\section*{Random barrier model: limits and scaling of the ac conductivity}

\subsection*{1. Model and dimensional analysis}

System: a model amorphous memory oxide with dilute, independent, singly charged mobile ions, below 200 K. Assumed parameters: ion density $N=$ 10²⁰ cm$^{-3}$, jump length $a=$ 0.3 nm, attempt rate $\nu=$ 10¹² s$^{-1}$, barriers $E$ spread evenly over $0<E<U$ with $U=$ 0.3 eV. All sites have equal energy.

Conventions: fields vary as $e^{+i\omega t}$; $\ln$ is the principal branch; $\sigma=\sigma'+i\sigma''$ is the ionic part alone; $\sigma_0=\sigma(0)$; $\varepsilon_0\Delta\varepsilon=\lim_{\omega\to0}\sigma''/\omega$.

An effective exit rate $\Gamma(i\omega)$ from a site fixes the conductivity through the Nernst--Einstein relation:
\begin{equation}
\sigma=A\,\Gamma,\qquad A=\frac{Nq^2a^2}{6kT}.
\end{equation}
$\Gamma$ depends on $\omega,\nu,U,kT$. Five quantities and two dimensions (time, energy) leave three groups: $\Gamma/\nu$, $\omega/\nu$ and $\lambda=U/kT$. With the slowest rate $1/\tau=\nu e^{-\lambda}$, replace $\omega/\nu$ by $x=\omega\tau$. Scaling with one variable therefore requires that $\lambda$ enter only through the scales of $\Gamma$ and $\omega$.

\subsection*{2. Continuous-time random walk (CTRW) approximation}

Each site has exit rate $\gamma=\nu e^{-E/kT}$. The uniform medium is given the averaged waiting response:
\begin{equation}
\frac{1}{i\omega+\Gamma}=\left\langle\frac{1}{i\omega+\gamma}\right\rangle
=\frac1\lambda\int_{\nu e^{-\lambda}}^{\nu}\frac{d\gamma}{\gamma(i\omega+\gamma)} .
\end{equation}
Partial fractions give
\begin{equation}
\Gamma=i\omega\left[\frac{\lambda}{\ln\dfrac{1+ix}{1+ixe^{-\lambda}}}-1\right],
\qquad \Gamma(0)=\frac{\lambda\nu}{e^{\lambda}-1}.
\label{eq:full}
\end{equation}

\subsection*{3. The parameter $\lambda$}

For $\omega\to\infty$, $\Gamma\to\langle\gamma\rangle=\nu(1-e^{-\lambda})/\lambda$. The total rise is
\begin{equation}
\frac{\Gamma(\infty)}{\Gamma(0)}=\left[\frac{2\sinh(\lambda/2)}{\lambda}\right]^2 .
\end{equation}
Expanding \eqref{eq:full} to first order in $\omega$,
\begin{equation}
\varepsilon_0\Delta\varepsilon=A\left[\frac\lambda2\coth\frac\lambda2-1\right].
\label{eq:deps}
\end{equation}

\textbf{Small $\lambda$.} The rise is $1+\lambda^2/12$ and $\varepsilon_0\Delta\varepsilon\to A\lambda^2/12$: dispersion vanishes as $\lambda^2$.

\textbf{Large $\lambda$, fixed $x$.} Up to terms of order $e^{-\lambda}$,
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac{ix}{\ln(1+ix)}-\frac{ix}{\lambda}.
\label{eq:ctrw}
\end{equation}
The first term is the scaling function. The $1/\lambda$ correction is purely imaginary, and
\begin{equation}
\varepsilon_0\Delta\varepsilon=\frac{\sigma_0\tau}{2}\left(1-\frac2\lambda\right).
\end{equation}

Letting $\lambda$ grow at fixed $x$ carries \eqref{eq:full} into the scaling function; the plot shows this for $\sigma'/\sigma_0$ at $\lambda=$ 5, 10 and 15. Each curve follows the scaling function before it levels off at its high-frequency plateau. With larger $\lambda$ the plateau lies higher and the common part extends to larger $x$.

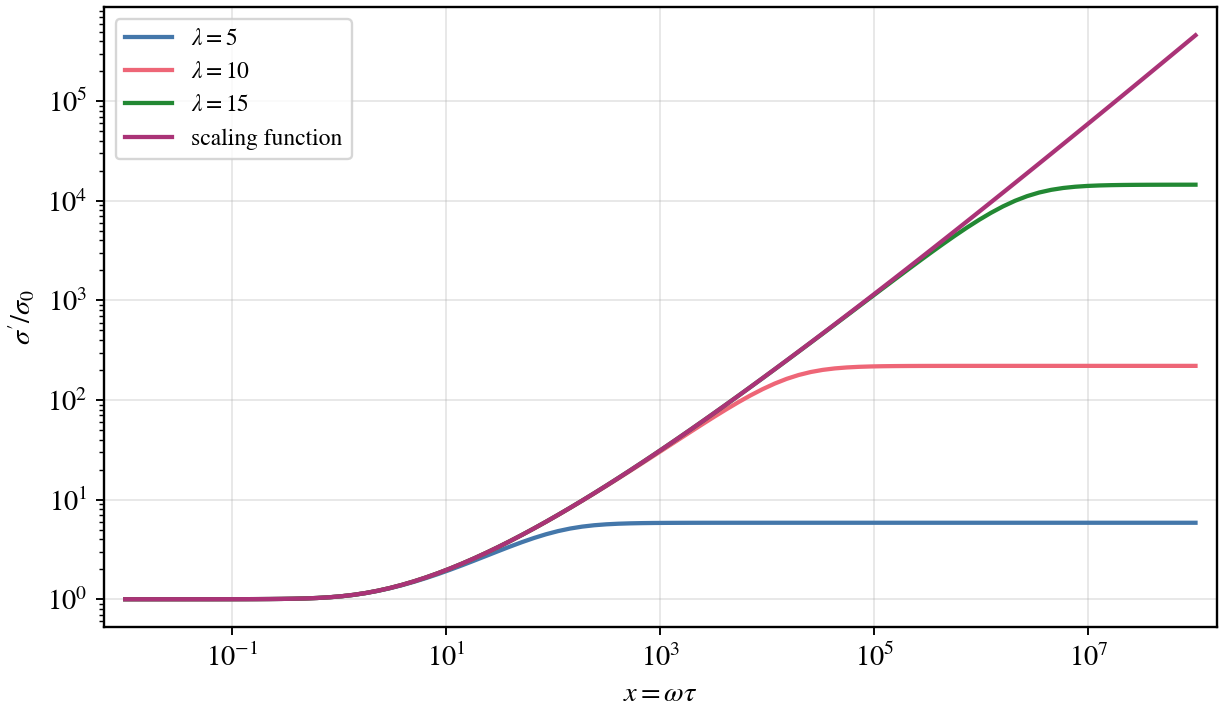

\subsection*{4. The parameter $x$, at large $\lambda$}

\textbf{Small $x$.} Expanding the logarithm in the scaling function,
\begin{equation}
\frac{\sigma}{\sigma_0}=1+\frac{ix}{2}+\frac{x^2}{12}+O(x^3).
\end{equation}

\textbf{Large $x$, with $x\ll e^\lambda$.} Insert $\ln(1+ix)=\ln x+i\pi/2+O(1/x)$:
\begin{equation}
\frac{\sigma'}{\sigma_0}\simeq\frac{(\pi/2)\,x}{\ln^2x+\pi^2/4}.
\label{eq:large}
\end{equation}
The apparent exponent follows by differentiation:
\begin{equation}
n=\frac{d\ln\sigma'}{d\ln\omega}\simeq1-\frac{2\ln x}{\ln^2x+\pi^2/4}
=1-\frac{2}{\ln x}+O(\ln^{-3}x).
\label{eq:n}
\end{equation}
It drifts towards 1, so \eqref{eq:large} is no power law.

\textbf{$\omega\gg\nu$.} Expanding the average in $1/\omega$,
\begin{equation}
\Gamma=\langle\gamma\rangle+\frac{i}{\omega}\left(\langle\gamma^2\rangle-\langle\gamma\rangle^2\right)+O(\omega^{-2}).
\end{equation}

\textbf{Crossovers.}
\begin{itemize}
\item In the scaling function, $\sigma''=\sigma'$ at $x=$ 3.50.
\item In the scaling function, $\sigma'=2\sigma_0$ at $x_2=$ 10.4.
\item Extrapolating \eqref{eq:large} to the plateau $A\nu/\lambda$, with $\ln x\simeq\lambda$, gives $\omega_h\simeq2\nu/\pi$ for large $\lambda$.
\end{itemize}

\subsection*{5. Effective-medium form}

Now put independent symmetric rates $g=\nu e^{-E/kT}$, with the same barrier distribution, on the links of a simple cubic lattice. The medium has link rate $G(i\omega)$ and $\sigma=Nq^2a^2G/kT$. The single-link effective-medium condition is
\begin{equation}
\left\langle\frac{g-G}{pg+(1-p)G}\right\rangle=0,\qquad p=\frac{1-i\omega R}{3},
\end{equation}
\begin{equation}
R=\int_{-\pi}^{\pi}\!\frac{d^3k}{(2\pi)^3}\,\frac{1}{i\omega+2G\left(3-\sum_j\cos k_j\right)} .
\end{equation}
It is equivalent to $\langle G/[pg+(1-p)G]\rangle=1$. Let $\lambda\to\infty$ at fixed $\lambda\omega/G$, so that $\nu e^{-\lambda}\ll G\ll\nu$. The flat average then gives
\begin{equation}
G=\nu\,\frac{p}{1-p}\,e^{-\lambda p},\qquad G_0=\frac{\nu}{2}e^{-\lambda/3}.
\end{equation}
In this limit $\omega/G\to0$, and Watson's integral gives
\begin{equation}
GR\to c=\frac{\sqrt6}{192\pi^3}\,\Gamma_{\!f}\!\left(\tfrac1{24}\right)\Gamma_{\!f}\!\left(\tfrac5{24}\right)\Gamma_{\!f}\!\left(\tfrac7{24}\right)\Gamma_{\!f}\!\left(\tfrac{11}{24}\right),
\end{equation}
where $\Gamma_{\!f}$ is the gamma function and $c=$ 0.2527. With $S=G/G_0=\sigma/\sigma_0$, the exponent $\lambda(1/3-p)=\lambda i\omega R/3$ yields
\begin{equation}
S\ln S=i\omega\tau_E,\qquad \tau_E=\frac{c\lambda}{3G_0}.
\label{eq:ema}
\end{equation}

\textbf{Finite $\lambda$.} The small-$k$ part of the integral gives $GR=c-(4\pi)^{-1}\sqrt{i\omega/G}+\dots$. Since $i\omega/G=3\ln S/(c\lambda)$ at leading order, the right side of \eqref{eq:ema} acquires the factor
\begin{equation}
1-\frac{1}{4\pi c}\sqrt{\frac{3\ln S}{c\lambda}}+O(1/\lambda).
\end{equation}

\textbf{Small $y=\omega\tau_E$.} In the limit $\lambda\to\infty$, $S=1+iy+y^2/2+O(y^3)$, hence $\varepsilon_0\Delta\varepsilon=\sigma_0\tau_E$, without the CTRW factor $1/2$.

\textbf{Large $y$.} Write $S=e^{w}$ with $w=W_0(iy)$, the principal Lambert function. From $dw/d\ln y=w/(1+w)$ and $S=iy/w$,
\begin{equation}
n=\left|\frac{w}{1+w}\right|^2=1-\frac{2}{\ln y}+O\!\left(\frac{\ln\ln y}{\ln^2y}\right).
\label{eq:nema}
\end{equation}
The leading logarithmic approach to 1 is the same as in \eqref{eq:n}.

\subsection*{6. Time--temperature scaling}

In the limit $\lambda\to\infty$ at fixed $X$, both approximations have the form $\sigma/\sigma_0=F(X)$ with $X=\omega\varepsilon_0\Delta\varepsilon/\sigma_0$. In the CTRW $X=x/2$; in the effective medium $X=y$. The functions differ: $\sigma'/\sigma_0=1+X^2/3$ against $1+X^2/2$ at small $X$. Doubling of $\sigma'$ falls at $X=$ 5.22 and $X=$ 4.91.

For fixed $N,a,U$,
\begin{equation}
\varepsilon_0\Delta\varepsilon=\frac{Nq^2a^2U}{12k^2T^2}\times
\begin{cases}1&\text{(CTRW)}\\ 4c&\text{(effective medium)}\end{cases}
\end{equation}
with $4c=$ 1.011. Thus $X\propto\omega/(\sigma_0T^2)$, and isotherms of $\sigma/\sigma_0$ coincide when plotted against this ratio. The activation energies differ: $U$ for $\sigma_0T^2$ in the CTRW, $U/3$ for $\sigma_0T$ in the effective medium.

\subsection*{7. Numbers for the model oxide}

Columns 2--5 use the CTRW, with $\Delta\varepsilon$ from \eqref{eq:deps}; $f_2=x_2/(2\pi\tau)$ marks $\sigma'=2\sigma_0$. The last column is the leading large-$\lambda$ value of $\tau_E$.

\begin{center}
\begin{tabular}{lllllll}
$T$ (K) & $\lambda$ & $\tau$ (ms) & $\sigma_0$ (S/m) & $\Delta\varepsilon$ & $f_2$ (Hz) & $\tau_E$ (ns)\\ \hline
140 & 24.9 & 63.0 & 7.86 × 10⁻⁹ & 25.7 & 26.4 & 16.7\\
160 & 21.8 & 2.82 & 1.35 × 10⁻⁷ & 19.4 & 590 & 5.18\\
180 & 19.3 & 0.251 & 1.19 × 10⁻⁶ & 15.2 & 6620 & 2.06
\end{tabular}
\end{center}

At 160 K the correction $2/\lambda$ lowers $\Delta\varepsilon$ by 9.2\%. At this temperature and a frequency of 10⁶ Hz:
\begin{itemize}
\item $x=$ 1.77 × 10⁴ and $\omega/\nu=$ 6.28 × 10⁻⁶, inside the window $1\ll x\ll e^\lambda$;
\item the CTRW scaling function gives $\sigma'/\sigma_0=$ 283;
\item \eqref{eq:n} gives $n=$ 0.801, and its leading form $1-2/\ln x$ gives 0.796;
\item \eqref{eq:nema} at the same $X=x/2$ gives $n=$ 0.775.
\end{itemize}
The plateau crossover lies at $\omega_h/2\pi\simeq$ 1.01 × 10¹¹ Hz.